\section{Activation energy from the ramps of a rapid anneal}

\subsection*{Model and conventions}

A thin marker layer lies inside a thick electrode of a model magnetic tunnel junction stack. During an anneal the marker spreads along the stack normal $x$ with a diffusivity $D$ that depends on temperature alone. The marker concentration $c(x,t)$ obeys $\partial_t c=D\,\partial_x^2c$ and vanishes, with its slope, before the electrode's surfaces are reached. Multiplying by $x^2$ and integrating twice by parts gives $d\langle x^2\rangle/dt=2D$, with $x$ measured from the fixed centre of the marker. The growth of the variance over a thermal cycle is therefore
\begin{equation}
y=2\int D\bigl(T(t)\bigr)\,dt .
\end{equation}
This $y$ is the measure of damage. The diffusivity has one activation energy $E$,
\begin{equation}
D(T)=D_h\exp\!\left[-\frac{E}{k}\left(\frac1T-\frac1{T_0}\right)\right],
\end{equation}
where $k$ is Boltzmann's constant, $T_0$ the absolute hold temperature and $D_h=D(T_0)$. The unknown parameters are $E$ and $D_h$.

Each cycle heats linearly from $T_s$ to $T_0$ at rate $b$, holds for a time $t_h$, and cools linearly to $T_s$ at the same rate, with $b>0$. Its equivalent time $t_{\rm eq}$ is the time at constant $T_0$ that produces the same $y$, so that $y=2D_ht_{\rm eq}$.

\subsection*{Problem}

Five pieces of the stack are annealed at 400~$^\circ$C, so $T_0=(400+273.15)~\mathrm{K}=673.15$~K, with ramps of 50~K/s that start and end at 25~$^\circ$C. The following readings are made for the exercise and rounded as data are.

\begin{center}
\begin{tabular}{lccccc}
\hline
$t_h$ (s) & 0 & 1 & 2 & 4 & 6\\
$y$ (nm$^2$) & 0.79 & 1.56 & 2.38 & 3.99 & 5.56\\
\hline
\end{tabular}
\end{center}

The errors of $y$ are independent, with standard deviation $\sigma_y=0.02$~nm$^2$. The hold times carry no error. The ramp rate and the hold temperature have standard errors $\sigma_b=0.5$~K/s and $\sigma_T=2$~K, each common to all five runs and independent of the other errors. Infer $E$ and $D_h$ with their standard errors.

\subsection*{Equivalent time of the cycle}

Let $\varepsilon=kT_0/E$. On a ramp, introduce
\begin{equation}
v=\frac{E}{k}\left(\frac1T-\frac1{T_0}\right),\qquad
T=\frac{T_0}{1+\varepsilon v},\qquad
|dT|=\frac{\varepsilon T_0\,dv}{(1+\varepsilon v)^2}.
\end{equation}
Since $dt=|dT|/b$, the two ramps together contribute
\begin{equation}
\tau=\frac{2kT_0^2}{Eb}\,J(\varepsilon),\qquad
J(\varepsilon)=\int_0^\infty\frac{e^{-v}}{(1+\varepsilon v)^2}\,dv ,
\end{equation}
and $t_{\rm eq}=t_h+\tau$. The upper limit is strictly $V=(T_0/T_s-1)/\varepsilon$. Extending it to infinity adds less than $e^{-V}$ to $J$, which is 1 × 10⁻¹⁴ for the value of $E$ found below.

For $w>0$ the convex function $(1+w)^{-2}$ lies above its tangent $1-2w$ and below 1. With $w=\varepsilon v$ this gives
\begin{equation}
1-2\varepsilon<J(\varepsilon)<1 .
\end{equation}
Hence $J\to1$ as $\varepsilon\to0$, and to leading order in $kT_0/E$
\begin{equation}
t_{\rm eq}\simeq t_h+\frac{2kT_0^2}{Eb}.
\end{equation}

\subsection*{Inference}

The model predicts a straight line, $y=s(t_h+\tau)$ with $s=2D_h$. The slope gives $D_h$, and the ratio of intercept to slope gives $\tau$. With $n=5$ points, means $\bar t,\bar y$ and $S=\sum_i(t_i-\bar t)^2$, least squares yields
\begin{equation}
s=\frac1S\sum_i(t_i-\bar t)\,y_i,\qquad \tau=\frac{\bar y}{s}-\bar t .
\end{equation}
The data give $s=0.798$~nm$^2$/s and $\tau=0.979$~s. The sum of squared residuals divided by $\sigma_y^2$ is 2.1, below its expected value $n-2=3$, so the readings give no reason to reject the line.

Define the measured number $g=b\tau/(2T_0)=0.0364$. The expression for $\tau$ becomes
\begin{equation}
\varepsilon J(\varepsilon)=g .
\end{equation}
Putting $x=\varepsilon v$ shows that $\varepsilon J=\int_0^\infty e^{-x/\varepsilon}(1+x)^{-2}dx$, which increases with $\varepsilon$. The root is therefore unique. Setting $J=1$ gives the leading estimate
\begin{equation}
E_0=\frac{kT_0}{g}=\frac{2kT_0^2}{b\tau}=1.59\ \text{eV}.
\end{equation}
Because $J<1$, the root satisfies $\varepsilon>g$, and $E_0$ is too high. Expanding the integrand gives $J=1-2\varepsilon+O(\varepsilon^2)$, hence $\varepsilon=g+2g^2+O(g^3)$ and
\begin{equation}
E=E_0-2kT_0+O(g\,kT_0).
\end{equation}
The first two terms give 1.48 eV. The numerical root of $\varepsilon J(\varepsilon)=g$ is $\varepsilon=0.0391$, so
\begin{equation}
E=\frac{kT_0}{\varepsilon}=1.48\ \text{eV}.
\end{equation}

\subsection*{How the errors carry through}

All errors are propagated to first order. The mean $\bar y$ and the slope $s$ are uncorrelated, because $\sum_i(t_i-\bar t)=0$. Their variances are $\sigma_y^2/n$ and $\sigma_y^2/S$. From $\delta\tau=\delta\bar y/s-(\bar y/s^2)\,\delta s$ and $\bar y/s=\bar t+\tau$,
\begin{equation}
\sigma_\tau^2=\frac{\sigma_y^2}{s^2}\left[\frac1n+\frac{(\bar t+\tau)^2}{S}\right].
\end{equation}
This gives $\sigma_\tau=0.022$~s. The second term in the bracket, 0.55, exceeds the first, 0.20: the error of the slope, carried back to the point where the line meets $y=0$, dominates.

Differentiating $\ln(\varepsilon J)=\ln g$ gives $\delta\varepsilon/\varepsilon=p\,\delta g/g$, where
\begin{equation}
p=\left[1+\frac{\varepsilon J'(\varepsilon)}{J(\varepsilon)}\right]^{-1},\qquad
J'(\varepsilon)=-2\int_0^\infty\frac{v\,e^{-v}}{(1+\varepsilon v)^3}\,dv .
\end{equation}
Here $p=1.07$. With $E=kT_0/\varepsilon$ and $g=b\tau/(2T_0)$,
\begin{equation}
\frac{\delta E}{E}=-p\,\frac{\delta\tau}{\tau}-p\,\frac{\delta b}{b}+(1+p)\frac{\delta T_0}{T_0}.
\end{equation}
The three errors are independent, so
\begin{equation}
\left(\frac{\sigma_E}{E}\right)^2=p^2\left(\frac{\sigma_\tau}{\tau}\right)^2+p^2\left(\frac{\sigma_b}{b}\right)^2+(1+p)^2\left(\frac{\sigma_T}{T_0}\right)^2 .
\end{equation}
In terms of $E$, the contributions from $\tau$, $b$ and $T_0$ are 0.035, 0.016 and 0.0091~eV, which combine to $\sigma_E=0.040$~eV. The difference $E_0-E=0.11$~eV is more than twice $\sigma_E$. The correction factor $J$ is thus needed at the precision of these data.

The equivalent time $\tau$ of the two ramps is plotted against the activation energy $E$, with the full $J(\varepsilon)$ and with $J=1$, for $T_0=673.15$~K and $b=50$~K/s. The measured $\tau$ meets the full curve at 1.48~eV and the leading-order curve at 1.59~eV.

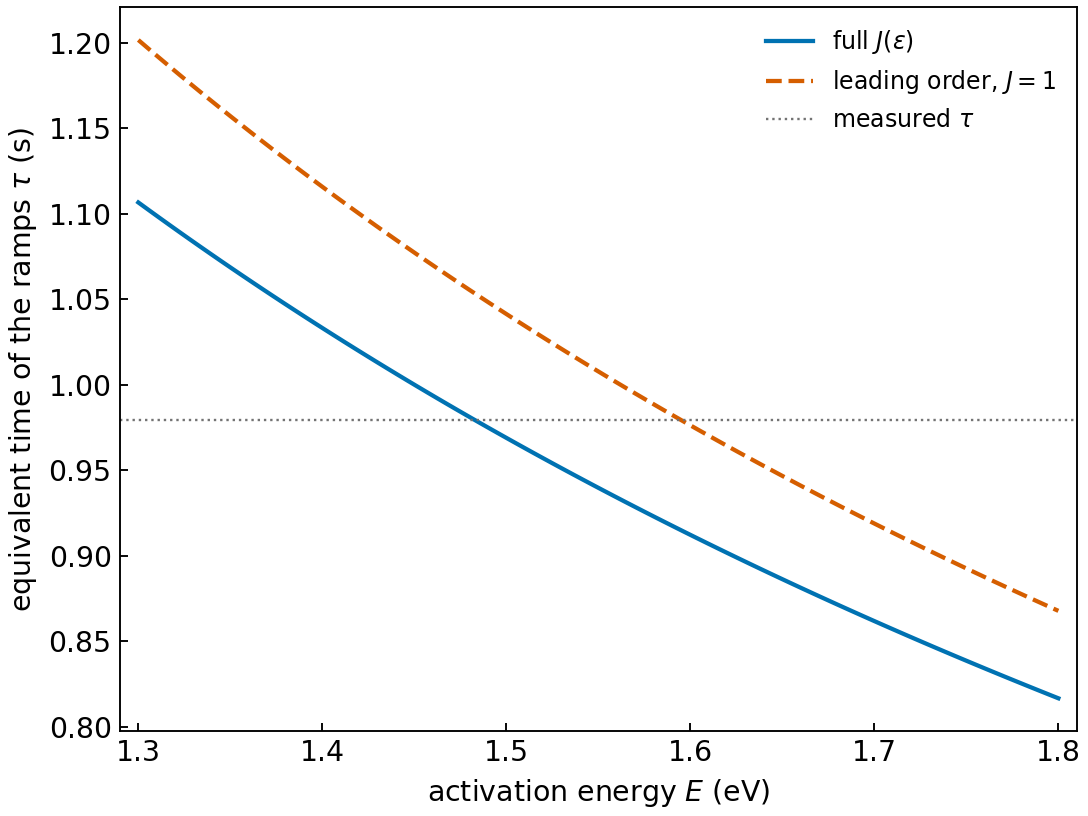

The slope measures the diffusivity at the actual hold temperature. Referring it to the nominal $T_0$ brings in the temperature error through $d\ln D/dT=E/(kT^2)$, evaluated at $T_0$:
\begin{equation}
\left(\frac{\sigma_D}{D_h}\right)^2=\frac{\sigma_y^2}{s^2S}+\left(\frac{\sigma_T}{\varepsilon T_0}\right)^2 .
\end{equation}
The two terms correspond to relative errors of 0.52\% and 7.6\%, so the error of the hold temperature dominates the error of $D_h$.

\subsection*{Result}

\begin{equation}
E=(1.48\pm0.04)\ \text{eV},\qquad
D_h=(0.40\pm0.03)\ \text{nm}^2/\text{s}.
\end{equation}
For this $E$, a cycle without a hold is equivalent to 0.98~s at $T_0$, whereas the leading formula would assign it 1.05~s. The inference rests on a single activation energy, equal linear ramps and a diffusivity independent of position and concentration.